# Downward curvature needs the link strengths

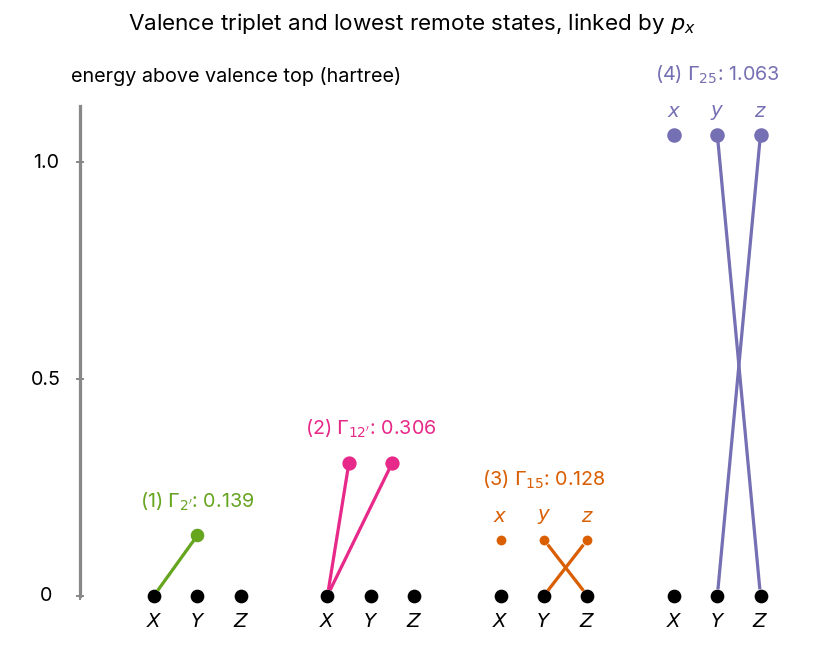

The manuscript concludes from this level diagram that all three valence bands of the model diamond crystal bend downward along $k_x$. The diagram alone does not establish this.

Without spin, and to second order in $k_x$, each band has the energy $\tfrac12 C_jk_x^2$ above the valence top, in atomic units, with

$$C_j=1-2\sum_n\frac{|\langle n|p_x|j\rangle|^2}{\Delta_n}.$$

Here $j$ is a black dot, $n$ a coloured one, and $\Delta_n$ the height of $n$. The 1 is the upward curvature of a free electron; every link works against it.

- **Group 1** gives $X$ a downward push. $Y$ and $Z$ have no link, so with this level alone they would curve upward like free electrons.
- **Group 2** adds two more links, both ending on $X$. $Y$ and $Z$ are still free.
- **Group 3** reaches them at last. The orange lines cross but share no upper dot, so $Y$ and $Z$ do not mix. The crystal's mirror symmetry that swaps $y$ and $z$ leaves $p_x$ unchanged and exchanges the two links, so both push equally hard.
- **Group 4** repeats that pattern from about eight times the height. At equal link strength, its push would be about one eighth as large.

The diagram thus shows which levels can bend each band, but a drawn line says only that a matrix element is nonzero. For the orange link to turn $Y$ and $Z$ downward unaided, its squared element must exceed half the height of the orange dots. The same test applies to $X$ with the green link.

Please state these two squared elements. The underlying plane-wave calculation gives 0.300 atomic units for each orange link and 0.415 for the green one. Both pass the test. With the orange height read from the figure, the first yields $C_Y=C_Z\approx-3.7$. The remaining links can only lower the curvatures further, so the conclusion then holds for this model.